\section*{Why does the order-$n$ ring diagram carry $1/(2n)$ and not $1/n$?}

\textbf{Question.} I am working through zero-temperature perturbation theory for the high-density electron gas. The ring with $n$ interaction lines and $n$ bubbles is quoted, with $\hbar=1$, as
\[
E_n=-\frac{1}{2n}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\mathrm{Tr}\big[(\chi_0(i\omega)v)^n\big].
\]
I can see $n$ rotations of the ring, but where does the other factor of 2 come from? I would like a derivation that counts diagrams and another that doesn't. Does this factor fix the coefficient of the logarithm in the divergent $n=2$ term?

\bigskip
\textbf{Answer.} The other factor of 2 is the reflection of the ring. Without diagrams, the $1/n$ comes from an integral over the coupling strength and the $1/2$ from the pair interaction. The factor does fix the logarithm, as the last section shows.

\subsection*{Conventions}

Take $N$ electrons in a periodic box of volume $\Omega$ with a uniform neutralising background, so that $q=0$ drops out. With $\rho_{\mathbf q}=\sum_{\mathbf k\sigma}c^\dagger_{\mathbf k\sigma}c_{\mathbf k+\mathbf q\,\sigma}$, the Hamiltonian is $H=H_0+V$, where $H_0$ is the kinetic energy and
\begin{equation}
V=\frac12\sum_{\mathbf q\ne0}v_q\,(\rho_{-\mathbf q}\rho_{\mathbf q}-N),\qquad v_q=\frac{e^2}{\varepsilon_0\Omega q^2}.
\end{equation}
The ground state $|\Phi\rangle$ of $H_0$ has filled shells. Let $p$ run over the spin and the occupied $\mathbf k$ with $\mathbf k+\mathbf q$ empty, and let $\Delta_p=\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}>0$. The density response of the reference system at imaginary frequency is
\begin{equation}
\chi_0(q,i\omega)=-\sum_p\frac{2\Delta_p}{\Delta_p^2+\hbar^2\omega^2}.
\end{equation}
It is diagonal in $\mathbf q$. Write $x=v_q\chi_0(q,i\omega)$, which is negative. Then $\mathrm{Tr}[(\chi_0v)^n]=\sum_{\mathbf q\neq0}x^n$, and with $\hbar$ restored the claim for $n\ge2$ is
\begin{equation}
E_n=-\frac1{2n}\int_{-\infty}^{\infty}\frac{\hbar\,d\omega}{2\pi}\sum_{\mathbf q\neq0}x^n .
\end{equation}

\subsection*{Route 1: counting contractions}

Let $E_0$ be the reference energy and $E$ the interacting ground-state energy. In imaginary time, $V(\tau)=e^{H_0\tau/\hbar}Ve^{-H_0\tau/\hbar}$, and
\begin{equation}
e^{E_0\mathcal T/\hbar}\langle\Phi|e^{-H\mathcal T/\hbar}|\Phi\rangle
=\Big\langle T\exp\Big[-\frac1\hbar\int_{-\mathcal T/2}^{\mathcal T/2}V(\tau)\,d\tau\Big]\Big\rangle_0 .
\end{equation}
For large $\mathcal T$ the left side tends to a constant times $e^{-(E-E_0)\mathcal T/\hbar}$. The linked-cluster theorem says that the logarithm of the right side is the sum of its connected contractions, so
\begin{equation}
E-E_0=-\lim_{\mathcal T\to\infty}\frac{\hbar}{\mathcal T}\sum_{n\ge1}\frac{1}{n!}\Big(-\frac1\hbar\Big)^n\int d\tau_1\cdots d\tau_n\,\langle T\,V(\tau_1)\cdots V(\tau_n)\rangle_{0,\mathrm{conn}} .
\end{equation}

\textbf{The number of rings.} Each $V$ has two ends, $\rho_{-\mathbf q}$ and $\rho_{\mathbf q}$. In a ring, each end is joined by a bubble to one end of another interaction, and the whole forms a single cycle. Leave interaction 1 by its second end. The bubble can lead to any of the $2n-2$ ends of the other interactions. Leave the interaction reached by its other end, which gives $2n-4$ choices, and so on. The last bubble returns to the first end of interaction 1. The number of pairings is
\begin{equation}
(2n-2)(2n-4)\cdots2=2^{n-1}(n-1)! .
\end{equation}
A bubble adds no further choice: two density operators can be fully contracted with each other in one way, the creator of each with the annihilator of the other. The series supplies $1/n!$ and the interactions supply $2^{-n}$, so the weight is
\begin{equation}
\frac{2^{n-1}(n-1)!}{2^n\,n!}=\frac1{2n}.
\end{equation}

In group language, there are $2^nn!$ ways to relabel the interactions and swap their ends. They carry any ring pairing into any other, so by the orbit--stabiliser theorem the relabellings that leave a given pairing unchanged number $2^nn!/[2^{n-1}(n-1)!]=2n$. They are $n$ rotations and $n$ reflections.

\textbf{The value of one ring.} The bubble, with its fermion sign included, is
\begin{equation}
S_0(q,\tau)=\langle T\rho_{\mathbf q}(\tau)\rho_{-\mathbf q}(0)\rangle_0=\sum_pe^{-\Delta_p|\tau|/\hbar},
\end{equation}
where inversion symmetry makes the excitation energies for $\mathbf q$ and $-\mathbf q$ the same. Its Fourier transform is
\begin{equation}
\int_{-\infty}^{\infty}d\tau\,e^{i\omega\tau}S_0(q,\tau)=\sum_p\frac{2\hbar\Delta_p}{\Delta_p^2+\hbar^2\omega^2}=-\hbar\chi_0(q,i\omega).
\end{equation}
Density operators contain an even number of fermion operators, so reordering them brings no sign. Momentum conservation leaves one free $\mathbf q$. Since $S_0$ decays exponentially, the cyclic time integral grows as $\mathcal T$ times the frequency integral of the $n$th power. The ring part of the logarithm is therefore
\begin{equation}
\frac{1}{2n}\Big(-\frac1\hbar\Big)^n\mathcal T\sum_{\mathbf q\neq0}v_q^n\int\frac{d\omega}{2\pi}(-\hbar\chi_0)^n
=\frac{\mathcal T}{2n}\int\frac{d\omega}{2\pi}\sum_{\mathbf q\neq0}x^n .
\end{equation}
Multiplication by $-\hbar/\mathcal T$ gives the claimed $E_n$.

\subsection*{Route 2: integrating over the coupling}

Let $H_\lambda=H_0+\lambda V$. The Hellmann--Feynman theorem gives
\begin{equation}
E-E_0=\int_0^1d\lambda\,\langle V\rangle_\lambda
=\frac12\sum_{\mathbf q\neq0}v_q\int_0^1d\lambda\,\big(\langle\rho_{-\mathbf q}\rho_{\mathbf q}\rangle_\lambda-N\big).
\end{equation}

\textbf{From fluctuations to response.} Let $|s\rangle$ be the excited states of $H_\lambda$, at energies $\Delta_s$ above its ground state $|0\rangle$. With inversion symmetry the density response is
\begin{equation}
\chi_\lambda(q,i\omega)=-\sum_s|\langle s|\rho_{-\mathbf q}|0\rangle|^2\frac{2\Delta_s}{\Delta_s^2+\hbar^2\omega^2}.
\end{equation}
The integral of $2\Delta_s/(\Delta_s^2+\hbar^2\omega^2)$ over $\hbar\,d\omega/2\pi$ is 1. Translation symmetry gives $\langle0|\rho_{\mathbf q}|0\rangle=0$, so the sum over $s$ is complete, and
\begin{equation}
\langle\rho_{-\mathbf q}\rho_{\mathbf q}\rangle_\lambda=-\int_{-\infty}^{\infty}\frac{\hbar\,d\omega}{2\pi}\,\chi_\lambda(q,i\omega).
\end{equation}
The integrand at $\lambda=0$ is the first-order energy. Subtracting it leaves the correlation energy
\begin{equation}
E_c=-\frac12\int_0^1d\lambda\int\frac{\hbar\,d\omega}{2\pi}\sum_{\mathbf q\neq0}v_q(\chi_\lambda-\chi_0).
\end{equation}

\textbf{The response.} Apply a weak perturbation $\phi(t)\rho_{-\mathbf q}+\mathrm{h.c.}$ and keep, of the interaction, the mean field $\lambda v_q\langle\rho_{\mathbf q}\rangle\rho_{-\mathbf q}$ of the induced density. With reference occupations $f_{\mathbf k}$ and $g_{\mathbf k}=\langle c^\dagger_{\mathbf k\sigma}c_{\mathbf k+\mathbf q\,\sigma}\rangle$, the linearised equation of motion is
\begin{equation}
i\hbar\dot g_{\mathbf k}=(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})g_{\mathbf k}
+(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\big(\phi+\lambda v_q\langle\rho_{\mathbf q}\rangle\big).
\end{equation}
For time dependence $e^{-i\omega t}$, solve for $g_{\mathbf k}$ and sum over $\mathbf k$ and spin. The factor multiplying the total field is
\begin{equation}
\sum_{\mathbf k\sigma}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega-\varepsilon_{\mathbf k+\mathbf q}+\varepsilon_{\mathbf k}},
\end{equation}
which becomes the $\chi_0(q,i\omega)$ defined above when $\omega\to i\omega$. Thus $\langle\rho_{\mathbf q}\rangle=\chi_0(\phi+\lambda v_q\langle\rho_{\mathbf q}\rangle)$, and
\begin{equation}
v_q\chi_\lambda=\frac{x}{1-\lambda x}=x+\lambda x^2+\lambda^2x^3+\cdots
\end{equation}
as a power series in $\lambda$. The term $\lambda^{n-1}x^n$ is a chain of $n$ bubbles closed by one more interaction, which is the order-$n$ ring. Its energy is
\begin{equation}
E_n=-\frac12\int_0^1\lambda^{n-1}d\lambda\int\frac{\hbar\,d\omega}{2\pi}\sum_{\mathbf q\neq0}x^n
=-\frac1{2n}\int\frac{\hbar\,d\omega}{2\pi}\sum_{\mathbf q\neq0}x^n .
\end{equation}
No diagram has been counted. Without the expansion, the $\lambda$ integral of $x/(1-\lambda x)-x$ is $-\ln(1-x)-x$, so the sum of all rings with $n\ge2$ is
\begin{equation}
E_{\mathrm{ring}}=\frac12\int_{-\infty}^{\infty}\frac{\hbar\,d\omega}{2\pi}\,\mathrm{Tr}\big[\ln(1-\chi_0v)+\chi_0v\big].
\end{equation}

\subsection*{What each route assumes}

Both routes use a periodic box, a neutralising background and a nondegenerate reference state with filled shells.

\begin{itemize}
\item \textbf{Route 1} also needs a nonzero overlap between $|\Phi\rangle$ and the interacting ground state, Wick's theorem for the determinant $|\Phi\rangle$, and an expansion in powers of $V$. It selects the rings from the full set of connected contractions. It makes no assumption about the response of the interacting system.
\item \textbf{Route 2} also needs a nondegenerate ground state for each $\lambda$ from 0 to 1, so that the Hellmann--Feynman theorem and the two symmetries apply. Its selection of rings is the mean-field closure of the equation of motion. The closed logarithm needs no convergent series, because $x<0$ keeps $1-\lambda x\ge1$ on the whole path.
\end{itemize}

\subsection*{The $n=2$ term and its logarithm}

For $n=2$ the frequency integral of two bubble terms gives
\begin{equation}
E_2=-\frac14\sum_{\mathbf q\neq0}v_q^2\sum_{p,p'}\frac{2}{\Delta_p+\Delta_{p'}}
=-\frac12\sum_{\mathbf q\neq0}v_q^2\sum_{p,p'}\frac1{\Delta_p+\Delta_{p'}},
\end{equation}
where $p$ belongs to $\mathbf q$ and $p'$ to $-\mathbf q$. This is direct second-order perturbation theory: the direct amplitude for a pair of excitations is $v_q$, and the $1/2$ removes the double counting of $(\mathbf q,p,p')$ and $(-\mathbf q,p',p)$.

Now let $\Omega\to\infty$ at fixed density $k_F^3/3\pi^2$. For small $q$ the excitations lie in a shell at the Fermi surface, with $\Delta=\hbar qv_F\mu$ and $0<\mu<1$. The number of them in $d\mu$, both spins included, is $\Omega k_F^2q\mu\,d\mu/2\pi^2$. With $u=|\omega|/(qv_F)$ this gives
\begin{equation}
x=-\frac{\kappa^2}{q^2}R(u),\qquad R(u)=\int_0^1\frac{\mu^2d\mu}{\mu^2+u^2}=1-u\arctan\frac1u,\qquad \kappa^2=\frac{4k_F}{\pi a_0},
\end{equation}
where $a_0$ is the Bohr radius. The remaining frequency integral is
\begin{equation}
\int_{-\infty}^{\infty}R^2\,du=\pi\int_0^1\!\!\int_0^1\frac{\mu\nu}{\mu+\nu}\,d\mu\,d\nu=\frac{2\pi}{3}(1-\ln2),
\end{equation}
with $R$ continued as an even function. Cut the wave-vector integral off below at $q_c$. Its leading behaviour per electron as $q_c\to0$ is
\begin{equation}
\frac{E_2}{N}\simeq-\frac{\hbar v_F\kappa^4}{8k_F^3}(1-\ln2)\int_{q_c}\frac{dq}{q}
\simeq\frac{4}{\pi^2}(1-\ln2)\,\ln\frac{q_c}{k_F}\ \mathrm{Ry}.
\end{equation}
The coefficient is 0.124 Ry. Each tenfold reduction of $q_c$ lowers the leading term by 3.90 eV per electron. A symmetry factor of $1/n$ would double both numbers.

The sum of the rings is finite at small $q$. For $A=\kappa^2R$ and a fixed upper limit $Q$ that is a small fraction of $k_F$,
\begin{equation}
\int_0^Q\!q^3\Big[\ln\Big(1+\frac A{q^2}\Big)-\frac A{q^2}\Big]dq
=\frac14\Big[Q^4\ln\Big(1+\frac A{Q^2}\Big)-AQ^2-A^2\ln\Big(1+\frac{Q^2}A\Big)\Big].
\end{equation}
As $A/Q^2\to0$ its leading term is $\frac14A^2\ln(A/Q^2)$. Define $r_s$ by $r_sa_0k_F=(9\pi/4)^{1/3}$. Then $\kappa^2/k_F^2$ is proportional to $r_s$, and the high-density limit $r_s\to0$ gives
\begin{equation}
\frac{E_{\mathrm{ring}}}{N}\simeq\frac{2}{\pi^2}(1-\ln2)\,\ln r_s\ \mathrm{Ry},
\end{equation}
with coefficient 0.0622 Ry. This is half the coefficient of $\ln q_c$, because the ring sum replaces the cutoff $q_c$ by a wave vector of order $\kappa$, and $\kappa/k_F$ is proportional to $\sqrt{r_s}$.

The plot below shows the $q$ integral of the ring sum with its lower limit raised from 0 to $q_c$, together with its $n=2$ part, $-\frac12A^2\ln(Q/q_c)$, at fixed $A$ and $Q=10\sqrt A$. The two nearly coincide while $q_c$ is well above $\sqrt A$. Below $\sqrt A$ the $n=2$ part keeps falling logarithmically, whereas the ring sum levels off.

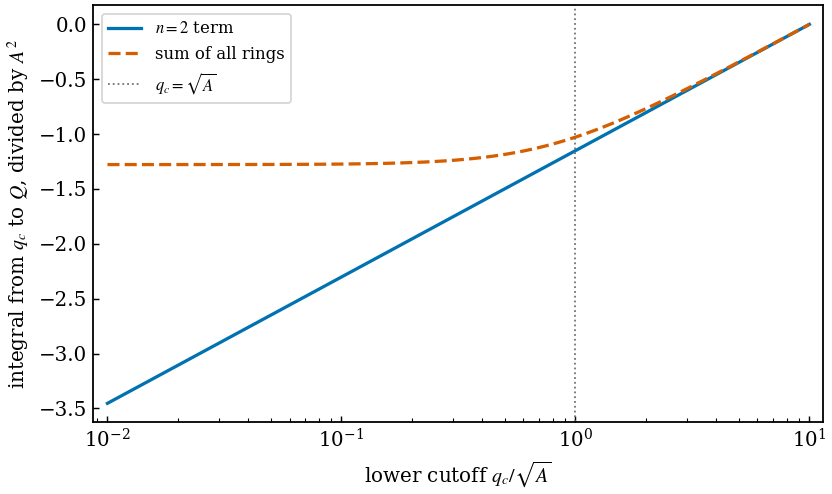

